\section*{Question}

I am modelling acid generation in an iodinated phenolic resist exposed at 92 eV. The number $M$ of photons absorbed in my volume is Poisson distributed with mean $\mu=$ 50. Each absorbed photon starts a cascade that makes $n$ ion pairs, with mean $N$ and Fano factor $F=\mathrm{Var}(n)/N$. Each pair independently yields one acid with probability $p$, and otherwise none. The volume contains whole cascades: no acid leaves it and none enters from outside.

What is the ratio of variance to mean for the total acid count $A$? Can I simply use $\sqrt{\langle A\rangle}$ as the standard deviation?

\section*{Answer}

No. The ratio is $1-p+pF+pN$, and the square-root rule corresponds to a ratio of 1. I take the cascades to be independent of each other and of $M$, with the same distribution of $n$ whether iodine or another atom absorbs the photon. Angle brackets denote means.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong; its error is located below.} A photon gives $pN$ acids on average, so
\begin{equation}
\langle A\rangle=\mu pN .
\label{mean}
\end{equation}
Now treat all acids as independent Poisson events, including those from the same photon. The mean number of ordered pairs of different acids then factorises:
\begin{equation}
\langle A(A-1)\rangle=\langle A\rangle^2 \qquad\mbox{(wrong)}.
\label{faulty}
\end{equation}
For any count,
\begin{equation}
\mathrm{Var}(A)=\langle A(A-1)\rangle+\langle A\rangle-\langle A\rangle^2 ,
\label{identity}
\end{equation}
and inserting (\ref{faulty}) gives
\begin{equation}
\frac{\mathrm{Var}(A)}{\langle A\rangle}=1 \qquad\mbox{(wrong)}.
\label{wrong}
\end{equation}

\subsection*{The symptom}

Remove all randomness from the cascade. Let every photon make exactly 4 ion pairs and let every pair give an acid, so that $N=4$, $F=0$ and $p=1$. Then $A=4M$, and since $\mathrm{Var}(M)=\mu$,
\begin{equation}
\frac{\mathrm{Var}(A)}{\langle A\rangle}=\frac{16\mu}{4\mu}=4 .
\label{symptom}
\end{equation}
Equation (\ref{wrong}) gives 1 for this case. It also describes a Poisson count, which can equal 1, 2 or 3, whereas here $A$ can take no value but a multiple of 4.

\subsection*{The faulty line}

The mean (\ref{mean}) and the identity (\ref{identity}) are correct. The fault is in (\ref{faulty}). Two acids from the same photon share one absorption event: without that event, neither exists. Equation (\ref{faulty}) counts the pairs of acids that come from different photons and omits those that come from the same photon.

\subsection*{The mended derivation}

Count the two kinds of pair separately. There are $M(M-1)$ ordered pairs of different photons, and for a Poisson variable $\langle M(M-1)\rangle=\mu^2$. Their cascades are independent, so they contribute
\begin{equation}
\mu^2(pN)^2=\langle A\rangle^2 .
\label{different}
\end{equation}

Let $a$ be the number of acids from one photon. At fixed $n$ there are $n(n-1)$ ordered pairs of different ion pairs, and both members yield acid with probability $p^2$. Hence
\begin{equation}
\langle a(a-1)\rangle=p^2\langle n(n-1)\rangle .
\label{same}
\end{equation}
The definition of the Fano factor gives $\langle n^2\rangle=FN+N^2$, so
\begin{equation}
\langle n(n-1)\rangle=FN+N^2-N=N(N+F-1).
\label{fano}
\end{equation}

Adding the same-photon contribution from $\mu$ photons on average replaces (\ref{faulty}) by
\begin{equation}
\langle A(A-1)\rangle=\langle A\rangle^2+\mu p^2N(N+F-1).
\label{mended}
\end{equation}
Insert this in (\ref{identity}) and divide by $\langle A\rangle=\mu pN$:
\begin{equation}
\frac{\mathrm{Var}(A)}{\langle A\rangle}=1+p(N+F-1)=1-p+pF+pN .
\label{result}
\end{equation}
For $N=4$, $F=0$ and $p=1$ this gives 4, in agreement with (\ref{symptom}).

Because $n$ is a whole number, $n(n-1)$ is never negative, and by (\ref{fano}) neither is $N+F-1$. The wrong attempt therefore never overestimates the variance. For $p>0$ it gives the right variance only if no photon makes more than one ion pair.

\subsection*{Size of the error in your setting}

For a model of your resist, I assume a mean energy of 23 eV per ion pair, a Fano factor $F=$ 0.2 and an acid probability $p=$ 0.6. At 92 eV this gives $N=$ 4, and with your $\mu=$ 50 the mean count is $\langle A\rangle=$ 120.

\begin{center}
\begin{tabular}{lcc}
 & Wrong attempt & Mended result \\
\hline
Variance / mean & 1 & 2.92 \\
Standard deviation of $A$ & 11.0 & 18.7 \\
Standard deviation / mean & 9.13\,\% & 15.6\,\%
\end{tabular}
\end{center}

The true variance in this model is 2.92 times the Poisson value, and the true standard deviation is 1.71 times $\sqrt{\langle A\rangle}$.

The error carries over to the dose. By (\ref{mean}) and (\ref{result}), the relative variance is
\begin{equation}
\frac{\mathrm{Var}(A)}{\langle A\rangle^2}=\frac{1-p+pF+pN}{\mu pN} .
\label{relative}
\end{equation}
At fixed $p$, $F$ and $N$ it falls as $1/\mu$. To reach the relative spread that the wrong attempt promises at 50 absorbed photons, the volume must absorb 146 photons on average.

The mean number $\mu$ of absorbed photons is varied in the plot, which shows the relative standard deviation of $A$ from the wrong attempt and from the mended result, with $N=$ 4, $F=$ 0.2 and $p=$ 0.6 held fixed. The mended curve lies above the wrong one throughout, and it comes down to the promised spread of 9.13\,% only at $\mu=$ 146, whereas the wrong curve is already there at $\mu=$ 50.

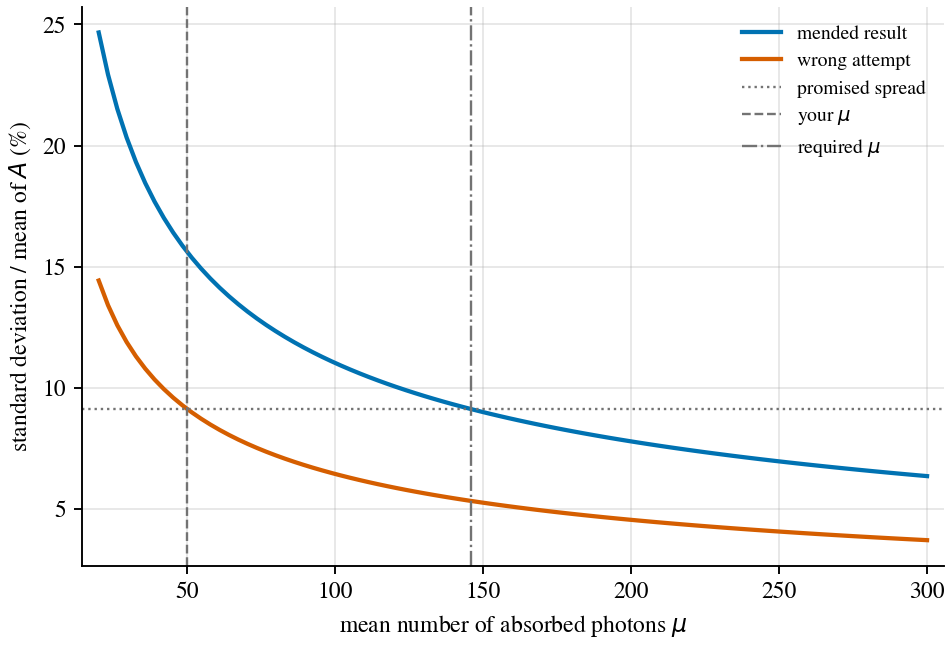

